# Inversion centres in graphene and MoS₂

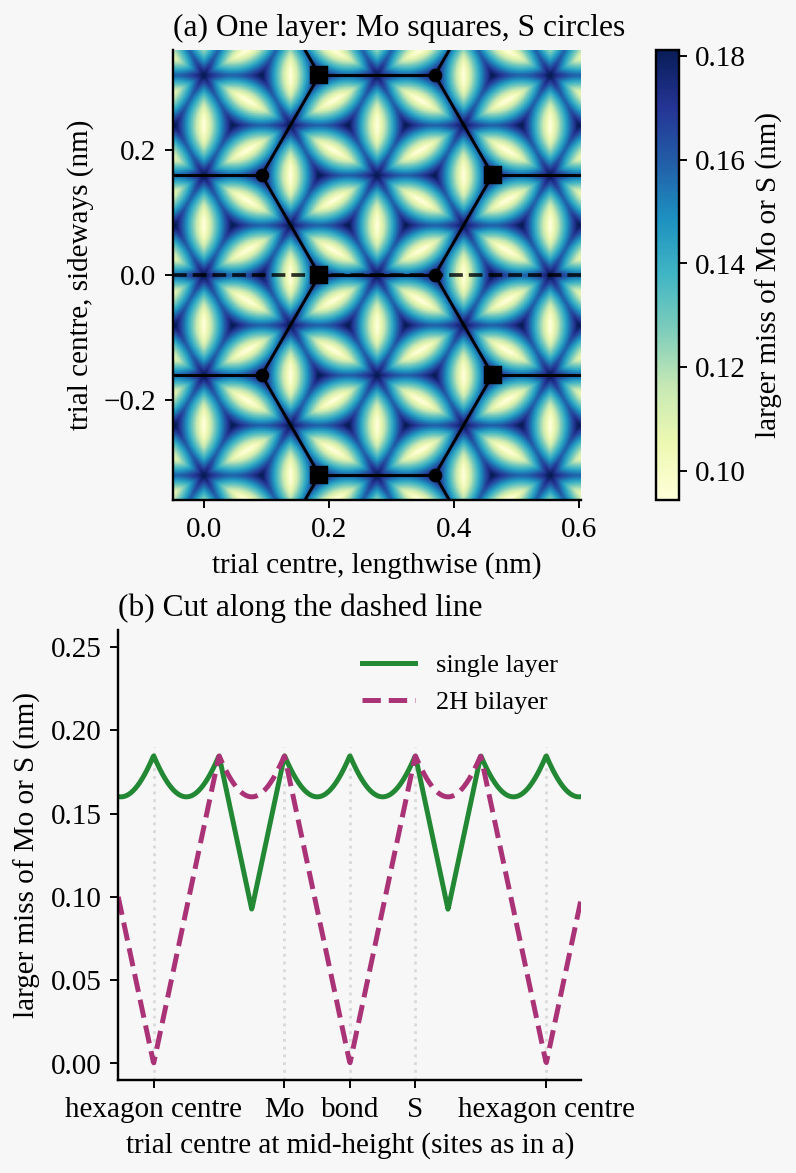

Graphene has inversion centres at its hexagon centres and bond midpoints. Since monolayer MoS₂ has the same honeycomb in projection, many expect these sites to remain its nearest approach to inversion symmetry, spoiled only by the two sublattices being different elements. The geometry says otherwise.

The figure uses ideal, static layers with a rounded lattice constant of 0.32 nm. Each trial centre inverts the structure; the "miss" is the lateral distance from an inverted atom to the nearest site of its own element, taking the worse of Mo and S.

**What carries over.** Inversion about either graphene site still exchanges the two sublattices. In graphene, carbon lands on carbon. In the MoS₂ monolayer, Mo lands exactly on S positions, a full projected bond length (0.185 nm) from the nearest Mo. At both sites the green curve in (b) is therefore at its maximum, no better than with the centre on an atom.

**What changes.** The best compromise lies in the green notches. Start with the centre on Mo: Mo maps onto itself, while S misses by 0.185 nm. Now move the centre a distance $\delta$ left along the dashed line in (a). Every inverted atom moves by $2\delta$, so the misses become $2\delta$ for Mo and $0.185\ \text{nm}-2\delta$ for S. They balance at $\delta\approx0.046$ nm, inside the pale lens beside the Mo square. The notch in (b) shows the misfit that no choice of centre can remove.

**The second layer.** In a 2H bilayer, the layers have opposite orientations, with Mo above S and S above Mo. Follow the magenta curve to zero and read the sites below it: graphene's centres are back, now midway between the layers. The complete sublattice exchange that ruins the monolayer is what the bilayer needs, because each inverted Mo finds its partner in the other layer. At the monolayer's best sites, the bilayer has no inversion centre at all.